\section*{Optimum spin Hall gain of a charge-coupled logic write unit}

\subsection*{Statement}

A charge current $I_c$ flows along $x$ through a heavy-metal strip of thickness $t$ and width $w$. A magnet of length $L$ along $x$ and of the same width $w$ lies on the strip and acts as an ideal spin sink. With the spin current $I_s$ into the magnet expressed in charge-current units, the gain $G=I_s/I_c$ is
\begin{equation}
G=\theta\,\frac{L}{t}\left[1-\operatorname{sech}\frac{t}{\lambda}\right],
\label{gain}
\end{equation}
where $\theta$ is the spin Hall angle and $\lambda$ the spin diffusion length of the strip. At fixed $\theta$, $\lambda$ and $L$ the gain has one maximum over $t$:
\begin{equation}
t_G=x_G\lambda,\qquad G_{\max}=C\,\frac{\theta L}{\lambda},
\label{optimum}
\end{equation}
with the pure numbers $x_G=$ 1.506 and $C=$ 0.3833.

\subsection*{Conventions and premises}

The strip fills $0<z<t$, with an insulator below $z=0$ and the magnet above $z=t$. Spins are counted as up or down along an axis parallel to $y$, whose sense is chosen so that $\theta>0$. The two spin species carry the charge current densities $J_\uparrow$ and $J_\downarrow$ along $z$, and $J_s=J_\uparrow-J_\downarrow$. The corresponding flow of angular momentum has the magnitude $\hbar |J_s|/(2e)$ per unit area.

The voltages $V_\uparrow$ and $V_\downarrow$ are the electrochemical potentials of the two species divided by the electron charge $-e$, and $V_s=V_\uparrow-V_\downarrow$. The strip is nonmagnetic, so each species has half of the conductivity $\sigma$. The premises are:
\begin{itemize}
\item The charge current density $J_c$ along $x$ is uniform and confined to the strip, and the action of $V_s$ back on $J_c$ is left out.
\item Under the magnet all spin quantities depend on $z$ alone.
\item The state is steady, and spin relaxes at a rate proportional to $V_s$.
\item No spin current crosses $z=0$, and the ideal sink holds $V_s=0$ at $z=t$.
\item $\theta$, $\lambda$ and $\sigma$ do not depend on $t$.
\end{itemize}
The transport and balance equations are then
\begin{equation}
J_s=\theta J_c-\frac{\sigma}{2}\frac{dV_s}{dz},\qquad
\frac{dJ_s}{dz}=-\frac{\sigma}{2\lambda^2}V_s .
\label{transport}
\end{equation}

\subsection*{Problem 1. Spin current density at the sink}

Find $V_s(z)$ and show that the density entering the magnet is $\theta J_c[1-\operatorname{sech}(t/\lambda)]$.

\paragraph{Solution.}
Inserting the first equation of \eqref{transport} into the second gives $V_s''=V_s/\lambda^2$, because $\theta J_c$ is uniform. The solution that vanishes at $z=t$ is $V_s=-A\sinh[(t-z)/\lambda]$. Its slope at the bottom is $(A/\lambda)\cosh(t/\lambda)$. The condition $J_s(0)=0$ requires $(\sigma/2)V_s'(0)=\theta J_c$, which fixes $A$:
\begin{equation}
V_s(z)=-\frac{2\theta J_c\lambda}{\sigma}\,
\frac{\sinh[(t-z)/\lambda]}{\cosh(t/\lambda)} .
\label{profile}
\end{equation}
The spin current density follows by differentiation:
\begin{equation}
J_s(z)=\theta J_c\left[1-\frac{\cosh[(t-z)/\lambda]}{\cosh(t/\lambda)}\right].
\label{density}
\end{equation}
At $z=t$ the numerator is 1, and
\begin{equation}
J_s(t)=\theta J_c\left[1-\operatorname{sech}\frac{t}{\lambda}\right].
\label{top}
\end{equation}
The balance equation gives the same value by a second route. Since $J_s(0)=0$, the density at the top equals the integral of $-\sigma V_s/(2\lambda^2)$ over the strip, and with \eqref{profile} this integral is $\theta J_c[\cosh(t/\lambda)-1]/\cosh(t/\lambda)$.

\subsection*{Problem 2. From densities to the gain}

Derive \eqref{gain} and find its limits for $t\ll\lambda$ and $t\gg\lambda$.

\paragraph{Solution.}
The spin current enters the magnet through the area $Lw$, while the charge current passes through the cross-section $wt$. Hence
\begin{equation}
I_s=J_s(t)\,Lw,\qquad I_c=J_c\,wt,\qquad
\frac{I_s}{I_c}=\frac{L}{t}\,\frac{J_s(t)}{J_c}.
\end{equation}
Equation \eqref{top} turns this into \eqref{gain}. The width cancels, and the factor $L/t$ is the ratio of the two areas.

For $t\ll\lambda$, the expansion $1-\operatorname{sech}x=x^2/2+O(x^4)$ gives
\begin{equation}
G\to\frac{\theta L t}{2\lambda^2}.
\end{equation}
For $t\gg\lambda$ the bracket tends to 1 and $G\to\theta L/t$. The gain therefore vanishes at both ends of the thickness range. In a thin strip the bottom boundary suppresses the spin current. In a thick strip the added charge current no longer raises the density at the top.

\subsection*{Problem 3. One maximum}

With $x=t/\lambda$ and $f(x)=(1-\operatorname{sech}x)/x$, the gain is $G=(\theta L/\lambda)f(x)$. Show that $f$ has exactly one stationary point for $x>0$ and that it is the global maximum.

\paragraph{Solution.}
The logarithmic derivative of the bracket is
\begin{equation}
\frac{d}{dx}\ln(1-\operatorname{sech}x)
=\frac{\sinh x}{\cosh x\,(\cosh x-1)}
=\frac{1}{\cosh x\,\tanh(x/2)},
\end{equation}
where $\cosh x-1=\sinh x\tanh(x/2)$ was used. The identity $\sinh x=(1+\cosh x)\tanh(x/2)$ simplifies the last denominator to
\begin{equation}
g(x)=\cosh x\,\tanh\frac{x}{2}=\sinh x-\tanh\frac{x}{2}.
\label{g}
\end{equation}
Thus
\begin{equation}
\frac{f'(x)}{f(x)}=\frac{1}{g(x)}-\frac{1}{x},
\label{logf}
\end{equation}
and $f$ is stationary where $g(x)=x$.

The function $g$ satisfies $g(0)=0$ and $g'(0)=1/2$, and for $x>0$
\begin{equation}
g''(x)=\sinh x+\tfrac12\operatorname{sech}^2\frac{x}{2}\,\tanh\frac{x}{2}>0 .
\end{equation}
Take a line $mx$ with $m>1/2$. The difference $g(x)-mx$ starts at zero with a negative slope, is strictly convex, and grows without bound. It therefore has exactly one positive zero, is negative before it and positive after it.

For $m=1$ this zero is $x_G$. By \eqref{logf}, $f$ rises for $x<x_G$ and falls for $x>x_G$, so $x_G$ is the global maximum.

\subsection*{Problem 4. The optimum numbers and the length for unit gain}

Evaluate $x_G$ and $C=f(x_G)$, and find the magnet length above which the optimised gain exceeds 1.

\paragraph{Solution.}
The difference $g(x)-x$ is negative at $x=1$ and positive at $x=2$, so the root lies between them. Solving
\begin{equation}
\sinh x_G-\tanh\frac{x_G}{2}=x_G
\end{equation}
numerically gives $x_G=$ 1.506. At this point $f'=0$ means $1-\operatorname{sech}x_G=x_G\operatorname{sech}x_G\tanh x_G$, and so
\begin{equation}
C=f(x_G)=\operatorname{sech}x_G\,\tanh x_G .
\end{equation}
The value is $C=$ 0.3833, which proves \eqref{optimum}. The optimum thickness depends on $\lambda$ but not on $\theta$ or $L$. The density entering the magnet at the optimum is the fraction $Cx_G=$ 0.577 of $\theta J_c$.

The condition $G_{\max}>1$ is equivalent to
\begin{equation}
L>L_1=\frac{\lambda}{C\theta}.
\label{unit}
\end{equation}

\subsection*{Problem 5. Sensitivity to the thickness}

A strip has the thickness $t=t_G(1+\delta)$. Find the loss of gain to second order in $\delta$.

\paragraph{Solution.}
Differentiating \eqref{logf} and setting $g(x_G)=x_G$ gives
\begin{equation}
\left.\frac{d^2\ln f}{dx^2}\right|_{x_G}
=-\frac{g'(x_G)-1}{x_G^2}.
\end{equation}
The displacement is $x-x_G=x_G\delta$, so the factor $x_G^2$ cancels:
\begin{equation}
\frac{G}{G_{\max}}=1-\frac{\kappa}{2}\delta^2+O(\delta^3),\qquad
\kappa=\cosh x_G-\tfrac12\operatorname{sech}^2\frac{x_G}{2}-1 .
\label{kappa}
\end{equation}
The number is $\kappa=$ 1.07. It is positive because the strictly convex function $g(x)-x$ vanishes at 0 and at $x_G$ and must have a positive slope at the second zero.

\subsection*{Problem 6. Thickness for least Joule power}

The magnet needs a prescribed spin current $I_s$. The strip has the resistivity $\rho=1/\sigma$. Find the thickness that minimises the Joule power $P$ in the strip segment under the magnet, and compare it with $t_G$.

\paragraph{Solution.}
The segment has the resistance $\rho L/(wt)$ and carries $I_c=I_s/G$. With $t=\lambda x$,
\begin{equation}
P=\frac{I_s^2}{G^2}\,\frac{\rho L}{wt}
=\frac{I_s^2\rho\lambda}{w\theta^2L}\,p(x),\qquad
p(x)=\frac{x}{(1-\operatorname{sech}x)^2}.
\label{power}
\end{equation}
The logarithmic derivative found in Problem 3 gives
\begin{equation}
\frac{p'(x)}{p(x)}=\frac1x-\frac{2}{g(x)} .
\end{equation}
The power is stationary where $g(x)=2x$. This is the case $m=2$ of the convexity argument: there is one positive root $x_P$, with $p$ falling before it and rising after it. Hence $x_P$ is the global minimum of the power.

At $x_G$ one has $g=x_G<2x_G$, so $x_G$ lies before the crossing and $x_P>x_G$. The numerical root is $x_P=$ 2.447. The strip of least power is thicker than the strip of highest gain: its lower resistance outweighs, up to $x_P$, the larger charge current that it needs.

The gain peaks in a thinner strip than the inverse power does, as the plot of $G/G_{\max}$ and $P_{\min}/P$ against $t/\lambda$ shows, where $P_{\min}$ is the least power and $\theta$, $\lambda$, $L$, $w$, $\rho$ and $I_s$ are held fixed. Between $x_G$ and $x_P$ a thicker strip lowers both the gain and the power; beyond $x_P$ it lowers the gain and raises the power.

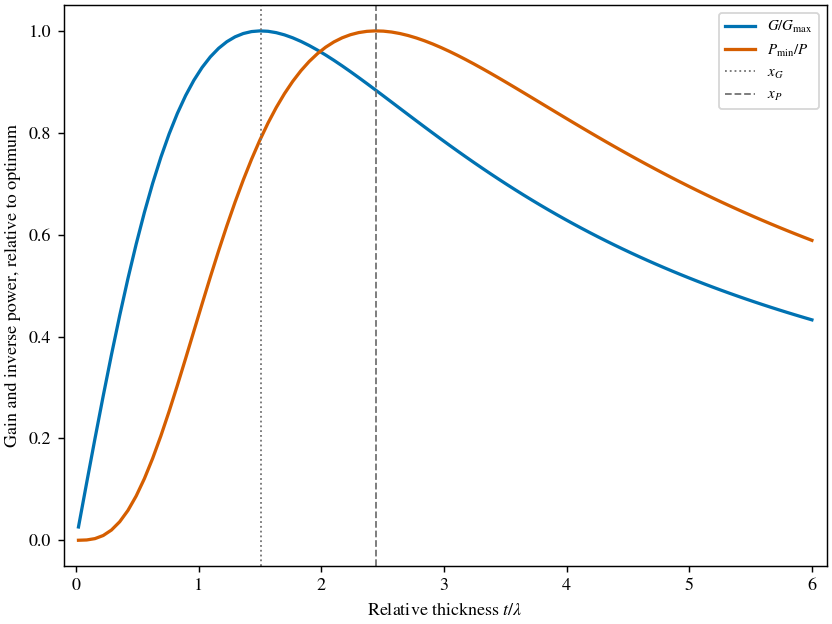

\subsection*{Problem 7. A strip of the $\beta$-W kind under a 60 nm CoFeB magnet}

A write unit is modelled on a $\beta$-W strip under a CoFeB magnet of length $L=$ 60 nm along the charge flow. The model takes an assumed spin Hall angle of magnitude $\theta=$ 0.3 and an assumed spin diffusion length $\lambda=$ 2 nm. The magnet is assumed to need a spin current of 0.1 mA in charge-current units. Find:
\begin{enumerate}
\item the optimum thickness, the gain and the charge current;
\item the gain at thicknesses of 1, 4 and 8 nm;
\item the loss of gain for a relative thickness error $\delta=$ 0.1;
\item the thickness of least Joule power and its cost in gain.
\end{enumerate}

\paragraph{Solution.}
\textbf{1.} Equation \eqref{optimum} gives $t_G=x_G\lambda=$ 3.01 nm and
\begin{equation}
G_{\max}=C\,\frac{\theta L}{\lambda}=3.45.
\end{equation}
The required charge current is $I_s/G_{\max}=$ 0.0290 mA. By \eqref{unit}, the optimised gain reaches 1 at the length $L_1=$ 17.4 nm. The magnet is longer than this, so the spin current exceeds the charge current.

\textbf{2.} Equation \eqref{gain} gives the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Thickness (nm) & $G$ & $G/G_{\max}$\\
\hline
1 & 2.04 & 0.591\\
4 & 3.30 & 0.958\\
8 & 2.17 & 0.628\\
\hline
\end{tabular}
\end{center}

\textbf{3.} The quadratic term of \eqref{kappa} predicts a relative loss of 0.00533. The full expression \eqref{gain}, evaluated at $t_G(1+\delta)$, gives 0.00485.

\textbf{4.} The least power occurs at $t_P=x_P\lambda=$ 4.89 nm. The gain there is 3.05, which is the fraction 0.883 of $G_{\max}$. For the same spin current, \eqref{power} gives a power that is the fraction 0.789 of the power at $t_G$.

These values belong to the model with the stated $\theta$ and $\lambda$. For other values of these parameters, \eqref{optimum} rescales the design directly: $t_G$ is proportional to $\lambda$, and $G_{\max}$ is proportional to $\theta L/\lambda$.